\section*{Model and statement}

I number the lots leaving a scanner $1,2,3,\dots$ and use the lot number as my clock. Some lots are inspected and the others skip metrology. Lot $S_0=0$ is inspected, and after it the lots
\begin{equation}
S_i=G_1+\dots+G_i,\qquad i=1,2,\dots
\end{equation}
The gaps $G_i$ are independent, identically distributed positive integers with a finite second moment. Gap $i$ consists of lots $S_{i-1}+1,\dots,S_i$, so it ends with its inspected lot. I write $\mu=E[G]$, $\sigma^2=E[G^2]-\mu^2$ and $\mathrm{CV}=\sigma/\mu$. By the strong law of large numbers $i/S_i\to1/\mu$, so fixing the inspection rate means fixing $\mu$.

A process shift begins at lot $T$, independently of the gaps, and affects that lot and every later one until it is detected. An inspection of an affected lot detects the shift with probability $P$, the power, with $0<P\le1$. Its outcome is independent of the gaps, of $T$ and of the other inspections, and I put $q=1-P$. Unaffected lots raise no alarm, and each result arrives before the next lot is processed. If $D$ is the lot whose inspection detects the shift, the exposure is the number of affected lots, both ends included:
\begin{equation}
N=D-T+1. \label{eq:def}
\end{equation}

I want to show that, for an onset spread evenly over the lots in a sense that each route specifies, the mean exposure is
\begin{equation}
\bar N=\frac12\left(\frac{E[G^2]}{\mu}+1\right)+\mu\,\frac{1-P}{P}. \label{eq:main}
\end{equation}
I also want the gap law that minimises it at fixed $\mu$, and the cost of departing from that law.

\section*{Route 1: counting along one long schedule}

I fix one realisation of the schedule, let each lot in turn be the onset, and average the resulting exposures. Take an onset lot $t$ in gap $i$. The first inspection that can see the shift is that of lot $S_i$, and the number of affected lots up to and including it is $R=S_i-t+1$. As $t$ runs through the gap, $R$ takes each of the values $1,\dots,G_i$ once.

The later gap $i+k$ adds its $G_{i+k}$ lots if the $k$ inspections at $S_i,\dots,S_{i+k-1}$ all miss, which has probability $q^k$. Otherwise it adds nothing. Averaged over the inspection outcomes at fixed gaps, the exposure for this onset is
\begin{equation}
\nu(t)=R+\sum_{k=1}^{\infty}q^kG_{i+k}.
\end{equation}
The second term is the same for all $G_i$ onsets in the gap, so their total is
\begin{equation}
W_i=\sum_{t=S_{i-1}+1}^{S_i}\nu(t)=\frac{G_i(G_i+1)}{2}+G_i\sum_{k=1}^{\infty}q^kG_{i+k}. \label{eq:W}
\end{equation}
On this route I define the mean exposure as the average over all onset lots in the first $J$ gaps, as $J$ grows without bound:
\begin{equation}
\bar N=\lim_{J\to\infty}\frac{J^{-1}\sum_{i=1}^{J}W_i}{J^{-1}\sum_{i=1}^{J}G_i}. \label{eq:ratio}
\end{equation}

Each $W_i$ is the same function of the sequence $G_i,G_{i+1},\dots$, and a sequence of independent, identically distributed variables is stationary and ergodic. The mean of $W_i$ is finite, because $E[G_iG_{i+k}]\le E[G^2]$ by the Cauchy--Schwarz inequality and $q<1$. Birkhoff's ergodic theorem therefore replaces both averages in \eqref{eq:ratio} by expectations, with probability one. The terms of \eqref{eq:W} are non-negative, so I may take their expectations one by one:
\begin{equation}
\bar N=\frac{E[G^2]+\mu}{2\mu}+\frac1\mu\sum_{k=1}^{\infty}q^kE[G_1G_{1+k}]. \label{eq:general}
\end{equation}
For independent gaps $E[G_1G_{1+k}]=\mu^2$, and the geometric series sums to $q/(1-q)=(1-P)/P$. This turns \eqref{eq:general} into \eqref{eq:main}.

The count also identifies the length bias. If $p_g$ is the probability of a gap of length $g$, such gaps make up a fraction $p_g$ of the gaps but hold a fraction $gp_g/\mu$ of the lots. The gap containing the onset thus has mean length
\begin{equation}
\sum_g g\,\frac{gp_g}{\mu}=\frac{E[G^2]}{\mu}=\mu\,(1+\mathrm{CV}^2). \label{eq:bias}
\end{equation}
The gaps that follow a miss are independent of the one containing the onset, and they keep the plain mean $\mu$.

Inserting \eqref{eq:bias} into \eqref{eq:main} separates rate from scatter:
\begin{equation}
\bar N=\mu\left(\frac1P-\frac12\right)+\frac12+\frac{\mu\,\mathrm{CV}^2}{2}. \label{eq:split}
\end{equation}
Scatter adds $\mu\,\mathrm{CV}^2/2=\sigma^2/(2\mu)$ lots, whatever the power. To minimise it I write $\mu=\ell+f$, with $\ell$ an integer and $0\le f<1$. A product of two consecutive integers is non-negative, so
\begin{equation}
0\le E[(G-\ell)(G-\ell-1)]=\sigma^2-f(1-f), \label{eq:floor}
\end{equation}
with equality precisely when $G$ is confined to $\ell$ and $\ell+1$. For integer $\mu$, equal gaps give the least exposure. For other $\mu$, equal gaps do not exist, and the best independent gaps take the values $\ell$ and $\ell+1$ with probabilities $1-f$ and $f$. They leave a scatter term $f(1-f)/(2\mu)$.

\section*{Route 2: first-step equations for a random onset}

Now I give the onset a probability law and solve for the expected detecting lot, using nothing from Route 1. Lot $0$ is unaffected. Each later lot starts the shift with probability $\lambda$, if it has not started already, where $0<\lambda<1$. With $s=1-\lambda$,
\begin{equation}
\Pr(T>t)=s^t,\qquad E[T]=\frac1\lambda .
\end{equation}
Successive onset probabilities have the ratio $s$, so they become equal over any fixed stretch of lots as $\lambda\to0$. On this route $\bar N$ means the limit of the mean exposure as $\lambda\to0$. The gap law enters through its generating function $\varphi(s)=E[s^G]$, which is the probability that a gap starting from an unaffected lot ends on an unaffected lot.

I need two unknowns. Let $d_0=E[D]$ be the mean number of further lots until detection, counted from an inspected, unaffected lot. Let $d_1$ be the same quantity counted from an inspection that has just missed the shift.

Both are finite. The number $M$ of misses before detection is geometric with mean $q/P$ and is independent of $T$ and of the gaps. Since $S_T\ge T$, I have $D\le S_{T+M}$, and hence $d_0\le\mu(1/\lambda+q/P)$. Likewise $d_1$ is the mean of a sum of gaps whose number is independent of them and has a finite mean.

After a miss, one more gap is processed. Its inspection either ends the run or, with probability $q$, restores the same situation:
\begin{equation}
d_1=\mu+q\,d_1,\qquad\text{so}\qquad d_1=\frac{\mu}{P}.
\end{equation}
Starting from an unaffected lot, I condition on the first gap having length $g$. Those $g$ lots are processed in any case. With probability $s^g$ the shift has not begun, and the problem starts afresh, because the onset law is memoryless and the next gaps are independent of the first. With probability $1-s^g$ lot $g$ is affected, and its inspection then misses with probability $q$. Averaging over $g$ gives
\begin{equation}
d_0=\mu+\varphi(s)\,d_0+[1-\varphi(s)]\,q\,d_1 , \label{eq:first}
\end{equation}
whose solution is $d_0=\mu/[1-\varphi(s)]+\mu q/P$. The expectation of \eqref{eq:def} is then
\begin{equation}
N_\lambda=\frac{\mu}{1-\varphi(s)}-\frac1\lambda+1+\mu\,\frac{q}{P}. \label{eq:finite}
\end{equation}

The first two terms diverge separately as $\lambda\to0$, so I combine them before taking the limit. Define
\begin{equation}
A(s)=E\left[\sum_{j=0}^{G-1}s^j\right],\qquad
B(s)=E\left[\sum_{j=0}^{G-1}\sum_{m=0}^{j-1}s^m\right],
\end{equation}
with an empty sum equal to zero. The identity $1-s^j=\lambda\sum_{m=0}^{j-1}s^m$, used with $j=G$, gives $1-\varphi=\lambda A$. Used on each term of $\mu-A=E[\sum_{j=0}^{G-1}(1-s^j)]$, it gives $\mu-A=\lambda B$. Therefore
\begin{equation}
\frac{\mu}{1-\varphi}-\frac1\lambda=\frac{\mu-A}{\lambda A}=\frac{B}{A}.
\end{equation}
As $s$ rises to $1$, monotone convergence gives $A\to\mu$ and $B\to E[G(G-1)]/2$. Hence
\begin{equation}
\lim_{\lambda\to0}N_\lambda=\frac{E[G^2]-\mu}{2\mu}+1+\mu\,\frac{1-P}{P},
\end{equation}
which is \eqref{eq:main}. With $E[G^2]=\mu^2+\sigma^2$, the variance appears in this limit as the added term $\sigma^2/(2\mu)=\mu\,\mathrm{CV}^2/2$.

This route has its own proof of the optimum. At fixed $\mu$ and $\lambda$, expression \eqref{eq:finite} increases with $\varphi(s)$. The function $s^g$ is strictly convex in $g$, so at every integer it lies on or above the straight line through its values at $\ell$ and $\ell+1$, where $\ell$ is again the integer part of $\mu$ and $f=\mu-\ell$. Thus
\begin{equation}
s^g\ge s^\ell\,[1-\lambda(g-\ell)],\qquad\text{and so}\qquad\varphi(s)\ge s^\ell(1-\lambda f).
\end{equation}
Equality requires $G$ to be confined to $\ell$ and $\ell+1$. Equal gaps, or the two neighbouring integers when $\mu$ is not an integer, therefore minimise the exposure at every $\lambda$, and so also in the limit.

\section*{Both results for skipping during queue peaks}

I take a model line whose parameters are all assumed. A metrology slot is planned every $n=4$ lots, and the power is $P=0.8$. After each completed inspection, independently of the past, the scanner queue peaks with probability $a=0.1$, and the next $K=10$ slots are then skipped. The gap is $n$ with probability $1-a$ and $n(K+1)=44$ with probability $a$, so
\begin{equation}
\mu=n(1+aK)=8,\qquad \sigma^2=n^2K^2a(1-a)=144.
\end{equation}
The long gaps are 10 per cent of the gaps and hold 55 per cent of the lots.

I compare three other schedules with the same $\mu$. The first has equal gaps. The second keeps each planned slot independently with probability $r=n/\mu$, so that $G/n$ is geometric and
\begin{equation}
\sigma^2=\mu(\mu-n),\qquad\varphi(s)=\frac{rs^n}{1-(1-r)s^n}.
\end{equation}
The third selects each lot independently with probability $1/\mu$, which is the second with $n=1$. The table gives \eqref{eq:main}, and \eqref{eq:finite} for an assumed onset probability $\lambda=0.01$ per lot. The last three columns are in lots.

\begin{center}
\begin{tabular}{lcccc}
\hline
Schedule & $\sigma^2$ & $\mu\,\mathrm{CV}^2/2$ & $\bar N$ & $N_\lambda$\\
\hline
Equal gaps & 0 & 0 & 6.50 & 6.55\\
Slots kept independently & 32 & 2.00 & 8.50 & 8.51\\
Lots selected independently & 56 & 3.50 & 10.00 & 10.00\\
Skipping in queue peaks & 144 & 9.00 & 15.50 & 15.36\\
\hline
\end{tabular}
\end{center}

I can check the row for independently selected lots directly. There each affected lot is inspected and flagged with probability $P/\mu$, independently of the others, so $N$ is geometric with mean $\mu/P$ at every $\lambda$.

Without skipping, the model line has $\bar N=3.5$ lots. By \eqref{eq:split}, the queue peaks add 3.0 lots through the lower inspection rate and 9.0 lots through scatter, so scatter is the larger cost here. Equal gaps of 20 lots would give the same $\bar N$ as the schedule with peaks, which uses 2.5 times as many inspections.

How does the cost of scatter change as inspections become rarer? The plot shows $\bar N$ against $\mu$ for the four schedules at $P=0.8$ and $n=4$, with the peak probability $a$ varied at fixed $K=10$; the height of each curve above the line for equal gaps, which exist at integer $\mu$, is the scatter term $\sigma^2/(2\mu)$. The curve for queue peaks climbs most steeply while peaks are still rare, and at $\mu=8$ it already reaches the 15.5 lots that equal gaps reach only at $\mu=20$.

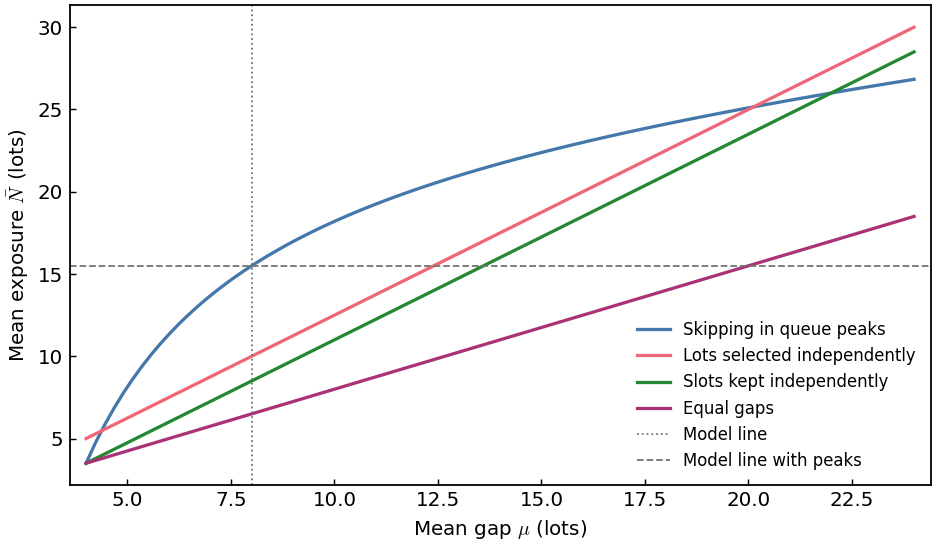

\section*{What each route assumes}

Both routes use a shift that persists until detected, a constant power, independent inspection outcomes, and an onset that is unrelated to the schedule. Both count the onset lot and the detecting lot. Both take results to arrive at once; a fixed reporting delay of $L$ lots would add $L$ to every exposure and leave the best gap law unchanged.

Route 1 assumes equal weight for every onset lot on an indefinitely long schedule, and a finite $E[G^2]$. Up to \eqref{eq:general} it needs the gaps to be stationary and ergodic, and independence enters in the step after that. For dependent gaps with autocovariance $\gamma_k=E[G_1G_{1+k}]-\mu^2$, it therefore still gives the mean exposure, as \eqref{eq:main} plus
\begin{equation}
\Delta=\frac1\mu\sum_{k=1}^{\infty}q^k\gamma_k .
\end{equation}
This term vanishes for uncorrelated gaps and for $P=1$. Expanding the square below and collecting terms of equal lag shows that
\begin{equation}
\frac{\sigma^2}{2\mu}+\Delta=\frac{1-q^2}{2\mu}\,E\left[\left(\sum_{j=0}^{\infty}q^j(G_{j+1}-\mu)\right)^2\right]\ge0,
\end{equation}
so for integer $\mu$ no stationary ergodic schedule does better than equal gaps.

To make the queue peaks cluster, I let each gap repeat the previous one with an assumed probability $\rho=0.5$ and otherwise be drawn afresh from the same two-valued law. Then $\gamma_k=\sigma^2\rho^k$ and
\begin{equation}
\Delta=\frac{\sigma^2}{\mu}\,\frac{q\rho}{1-q\rho}=2.0\ \text{lots},
\end{equation}
which raises the model's mean exposure to 17.5 lots.

Route 2 assumes a start at an inspected, unaffected lot and a constant onset probability per lot. It uses the independence of the gaps from the outset, since the restart in \eqref{eq:first} requires the future schedule to be independent of the past. It needs no ergodic theorem, and a finite $\mu$ suffices for \eqref{eq:finite}, which depends on the gap law through $\varphi(s)$. The finite second moment is needed for the last step, $\lambda\to0$; without it $B$, and with it $N_\lambda$, grows without bound. With a finite second moment, that limit removes the dependence on everything in the gap law beyond $\mu$ and $\sigma^2$, and the two definitions of mean exposure give the same value, \eqref{eq:main}.